# Loss-limited resolution of a plasmonic slab superlens

## Problem

A flat silver film in air is used as a near-field lens for lithography. It is represented by a model slab with a local, homogeneous permittivity. The results below belong to this model.

| Quantity | Symbol | Value |
|---|---|---|
| Vacuum wavelength (given) | $\lambda$ | 340 nm |
| Slab thickness (given) | $d$ | 20 nm |
| Real part of the slab permittivity relative to air (assumed) | $\mathrm{Re}\,\varepsilon$ | $-1$ |
| Imaginary part of the slab permittivity relative to air (assumed) | $\varepsilon_2$ | 0.4 |

The relative permittivity of air is taken as 1. The mask plane lies $d/2$ in front of the slab and the image plane $d/2$ behind it. Air fills both half-spaces, so no wave returns from beyond the image plane. The fields are p-polarised and vary as $e^{i(kx-\omega t)}$ with real $k>0$. With this sign convention $\varepsilon_2>0$ means absorption. The period of a field component is $\Lambda=2\pi/k$.

**(a)** Derive the slab transmission $T(k)$ in the quasi-static limit. [6 marks]

**(b)** Find the value of $kd$ at which $|T|$ stops growing, the peak value of $|T|$, and the small-loss form of the position. [5 marks]

**(c)** Find the transfer from mask to image, and from it the smallest period that the lens resolves. Evaluate this period. [6 marks]

**(d)** Find the value of $kd$ above which $|T|<1$, and explain why it does not set the resolution. [3 marks]

**(e)** Find two changes, each of which halves the smallest period. [2 marks]

**(f)** Test the quasi-static result against the solution with retardation. [4 marks]

## Solution

### (a) Transmission of the slab

Let the slab fill $0<z<d$, with the mask on the side $z<0$. In the quasi-static limit, $k\gg 2\pi/\lambda$ and $k\gg\sqrt{|\varepsilon|}\,2\pi/\lambda$, the electric field is $-\nabla\phi$, and $\phi$ obeys Laplace's equation in each region. A factor $e^{ikx}$ therefore goes with $e^{\pm kz}$. For unit incident amplitude at the entry face,

$$
\phi=e^{ikx}\times
\begin{cases}
e^{-kz}+r\,e^{kz}, & z<0\\
A\,e^{-kz}+B\,e^{kz}, & 0<z<d\\
T\,e^{-k(z-d)}, & z>d
\end{cases}
$$

Thus $T$ is the potential at the exit face divided by the incident potential at the entry face. Both waves decay as $e^{-kz}$ in air, so the same ratio holds for each component of the electric field.

The potential and the normal displacement, proportional to $\varepsilon\,\partial_z\phi$, are continuous at both faces:

$$1+r=A+B,\qquad -1+r=\varepsilon(-A+B),$$

$$A e^{-kd}+B e^{kd}=T,\qquad \varepsilon\left(-A e^{-kd}+B e^{kd}\right)=-T.$$

The second pair gives

$$A=\frac{\varepsilon+1}{2\varepsilon}\,T e^{kd},\qquad B=\frac{\varepsilon-1}{2\varepsilon}\,T e^{-kd}.$$

Subtracting the two equations of the first pair eliminates $r$ and leaves $2=(1+\varepsilon)A+(1-\varepsilon)B$. Inserting $A$ and $B$,

$$\boxed{T=\frac{4\varepsilon\,e^{-kd}}{(\varepsilon+1)^2-(\varepsilon-1)^2e^{-2kd}}}$$

For $\varepsilon=-1$ this becomes $T=e^{kd}$: the lossless slab amplifies each component by the factor that the air path of total length $d$ takes away.

### (b) Where the growth stops

Insert $\varepsilon=-1+i\varepsilon_2$:

$$T=\frac{4(1-i\varepsilon_2)}{\varepsilon_2^2e^{kd}+(2-i\varepsilon_2)^2e^{-kd}}.$$

Since $|2-i\varepsilon_2|^2=4+\varepsilon_2^2$ and $\mathrm{Re}\,(2-i\varepsilon_2)^2=4-\varepsilon_2^2$,

$$|T|^2=\frac{16(1+\varepsilon_2^2)}{\varepsilon_2^4e^{2kd}+(4+\varepsilon_2^2)^2e^{-2kd}+2\varepsilon_2^2(4-\varepsilon_2^2)}.$$

The first two terms of the denominator have a constant product, so their sum is smallest when they are equal. This gives the single maximum of $|T|$ at

$$k_md=\tfrac12\ln\!\left(1+\frac{4}{\varepsilon_2^2}\right)=\ln\frac{2}{\varepsilon_2}+\tfrac12\ln\!\left(1+\frac{\varepsilon_2^2}{4}\right).$$

At the maximum the denominator equals $2\varepsilon_2^2(4+\varepsilon_2^2)+2\varepsilon_2^2(4-\varepsilon_2^2)=16\varepsilon_2^2$, hence

$$|T|_{\max}=\frac{\sqrt{1+\varepsilon_2^2}}{\varepsilon_2}.$$

The last logarithm in $k_md$ vanishes as $\varepsilon_2\to0$. The small-loss position is therefore

$$k_cd=\ln\frac{2}{\varepsilon_2}.$$

For the model slab, $k_md=1.629$, $k_cd=1.609$ and $|T|_{\max}=2.69$.

### (c) Transfer to the image and smallest period

The two air gaps have total length $d$ and contribute a factor $e^{-kd}$. The transfer from mask to image is

$$H=T e^{-kd}=\frac{4(1-i\varepsilon_2)}{\varepsilon_2^2e^{2kd}+(2-i\varepsilon_2)^2}.$$

In the quasi-static expression $H\to1$ as $kd\to0$, which sets the reference level. For $\varepsilon_2<2$,

$$|H|^2=\frac{16(1+\varepsilon_2^2)}{\varepsilon_2^4e^{4kd}+2\varepsilon_2^2(4-\varepsilon_2^2)e^{2kd}+(4+\varepsilon_2^2)^2}$$

has a denominator that grows with $k$, so shorter periods arrive with smaller amplitude.

To find the small-loss form, let $\varepsilon_2\to0$ with $\varepsilon_2e^{kd}$ held fixed:

$$H\to\frac{1}{1+\tfrac14\varepsilon_2^2e^{2kd}}.$$

This equals $1/2$ at $kd=\ln(2/\varepsilon_2)$, the same position at which the growth of $|T|$ stops. Taking half the reference amplitude in this limit as the criterion of resolution,

$$\boxed{\Lambda_{\min}=\frac{2\pi}{k_c}=\frac{2\pi d}{\ln(2/\varepsilon_2)}}$$

With the data,

$$\Lambda_{\min}=\frac{2\pi\,(20\ \mathrm{nm})}{\ln(2/0.4)}=78.1\ \mathrm{nm}.$$

The corresponding wavenumber is $k_c=0.0805\ \mathrm{nm^{-1}}$, and half a period is 39.0 nm. Using $k_m$ in place of $k_c$ gives a period of 77.1 nm.

The finite-loss formula gives $|H|=0.538$ at $k_c$. If air replaced the slab, the distance $2d$ from mask to image would leave the amplitude

$$e^{-2k_cd}=\frac{\varepsilon_2^2}{4}=0.0400.$$

At this period the model slab thus raises the image amplitude by a factor of 13.5.

The figure compares the quasi-static transfer $|H|$ of the model slab with its small-loss form and with the transfer through air alone, all against $kd$ at $\varepsilon_2=0.4$. The air curve falls steeply from the start, whereas the slab holds the amplitude above one half until slightly beyond $k_cd=1.61$, where the small-loss form crosses that level.

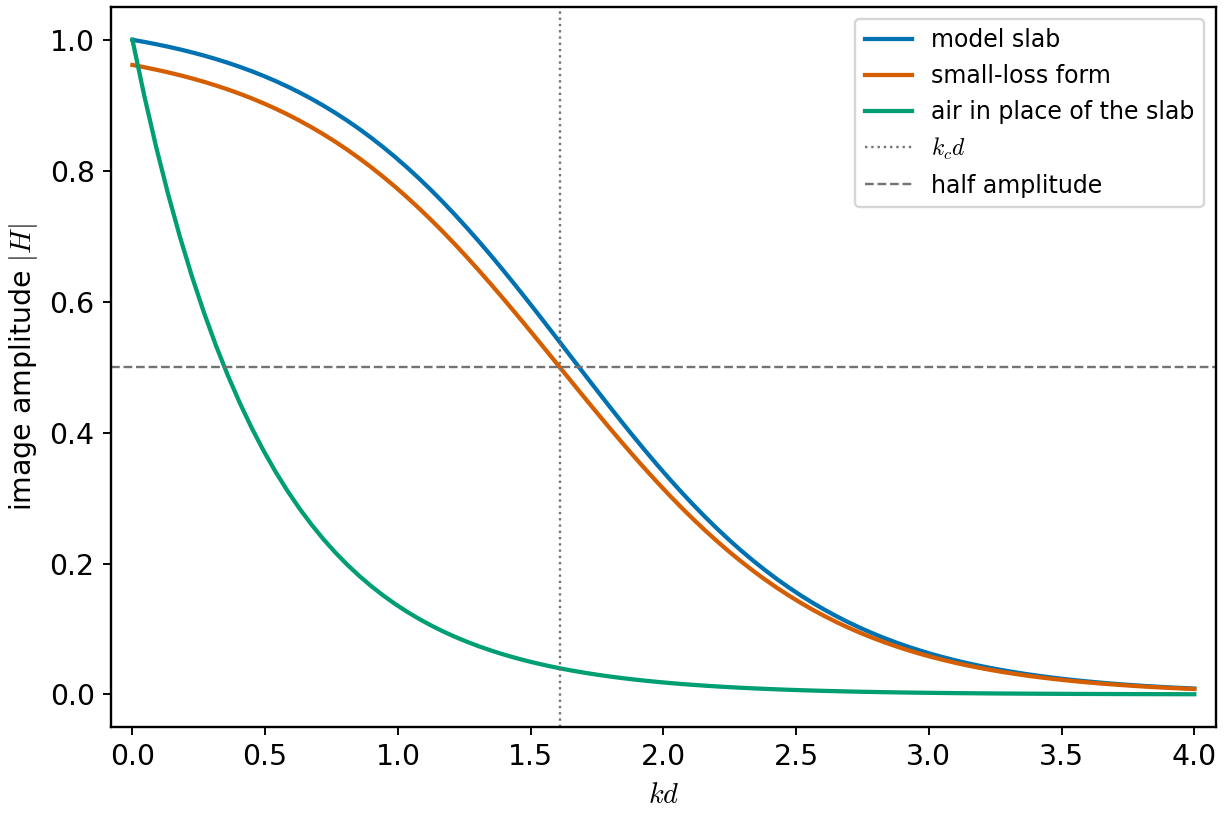

### (d) Where amplification ends

Write $u=e^{2kd}$. Setting $|T|=1$ in part (b) and multiplying by $u$ gives a quadratic equation in $u$:

$$\varepsilon_2^4u^2+\left[2\varepsilon_2^2(4-\varepsilon_2^2)-16(1+\varepsilon_2^2)\right]u+(4+\varepsilon_2^2)^2=0.$$

One root is $u=1$. The product of the roots is $(4+\varepsilon_2^2)^2/\varepsilon_2^4$, so the other root gives

$$kd=\ln\!\left(1+\frac{4}{\varepsilon_2^2}\right)=2k_md.$$

Between the roots $|T|>1$, and beyond the second root $|T|<1$. For the model slab this limit lies at $kd=3.26$.

The growth of $|T|$ ends at $k_m$, whereas amplification itself ends at $2k_m$. At $2k_m$ the slab no longer compensates any of the decay in air, and the image amplitude is

$$|H|=e^{-2k_md}=\frac{\varepsilon_2^2}{4+\varepsilon_2^2}=0.0385.$$

This is below the half-amplitude criterion, so the point $|T|=1$ does not set the resolution.

### (e) Halving the period

At fixed $\varepsilon_2$, $\Lambda_{\min}$ is proportional to $d$. A slab of 10.0 nm, with both air gaps halved as well, therefore halves the period.

At fixed $d$, the logarithm must double:

$$\ln\frac{2}{\varepsilon_2'}=2\ln\frac{2}{\varepsilon_2}\quad\Rightarrow\quad \varepsilon_2'=\frac{\varepsilon_2^2}{2}=0.0800.$$

Either change gives $\Lambda_{\min}=39.0\ \mathrm{nm}$. The first divides the thickness by 2, and the second divides the loss by 5.00.

### (f) Test of the quasi-static result

With retardation, let $k_0=2\pi/\lambda$. For $k>k_0$ the decay constants in air and in the slab are

$$\kappa_0=\sqrt{k^2-k_0^2},\qquad \kappa_m=\sqrt{k^2-\varepsilon k_0^2},\qquad \mathrm{Re}\,\kappa_m>0.$$

For p-polarisation the magnetic field $H_y$ and the quantity $\varepsilon^{-1}\partial_zH_y$ are continuous. Writing $H_y$ with the same amplitudes $1,r,A,B,T$ as in part (a), the conditions at the entry face are

$$1+r=A+B,\qquad -1+r=\sigma(-A+B),\qquad \sigma=\frac{\kappa_m}{\varepsilon\kappa_0}.$$

The conditions at the exit face have the same form as before, with $\sigma$ for $\varepsilon$ and $\kappa_md$ for $kd$. The algebra of part (a) then gives

$$T_{\mathrm{ret}}=\frac{4\sigma\,e^{-\kappa_md}}{(\sigma+1)^2-(\sigma-1)^2e^{-2\kappa_md}}.$$

For $k_0/k\to0$, $\sigma\to1/\varepsilon$. The expression for $T$ in part (a) is unchanged when $\varepsilon$ is replaced by $1/\varepsilon$, so the quasi-static result is recovered.

The two air gaps contribute a factor $e^{-\kappa_0d}$, so the transfer from mask to image is $H_{\mathrm{ret}}=T_{\mathrm{ret}}\,e^{-\kappa_0d}$.

For the model slab $k_0d=0.370$ and $k_0/k_c=0.230$. The two solutions compare as follows:

| Quantity | Quasi-static | With retardation |
|---|---|---|
| $\lvert T\rvert$ at $k_c$ | 2.69 | 2.76 |
| $kd$ at the maximum of $\lvert T\rvert$ | 1.63 | 1.60 |
| Period at the maximum | 77.1 nm | 78.6 nm |
| $\lvert H\rvert$ at $k_c$ | 0.538 | 0.576 |
| $kd$ above $k_cd$ at which $\lvert H\rvert=1/2$ | 1.68 | 1.74 |
| Period at this half-amplitude point | 74.7 nm | 72.3 nm |

Both columns use the finite loss of the model slab. At half amplitude, retardation shortens the period by 3.2 percent. The retarded half-amplitude period lies 7.4 percent below the small-loss, quasi-static $\Lambda_{\min}$. For the stated data, the answer of part (c) therefore agrees with the retarded solution to within 10 percent.

**Final answer:** the smallest period of the model slab is $\Lambda_{\min}=2\pi d/\ln(2/\varepsilon_2)=78.1\ \mathrm{nm}$.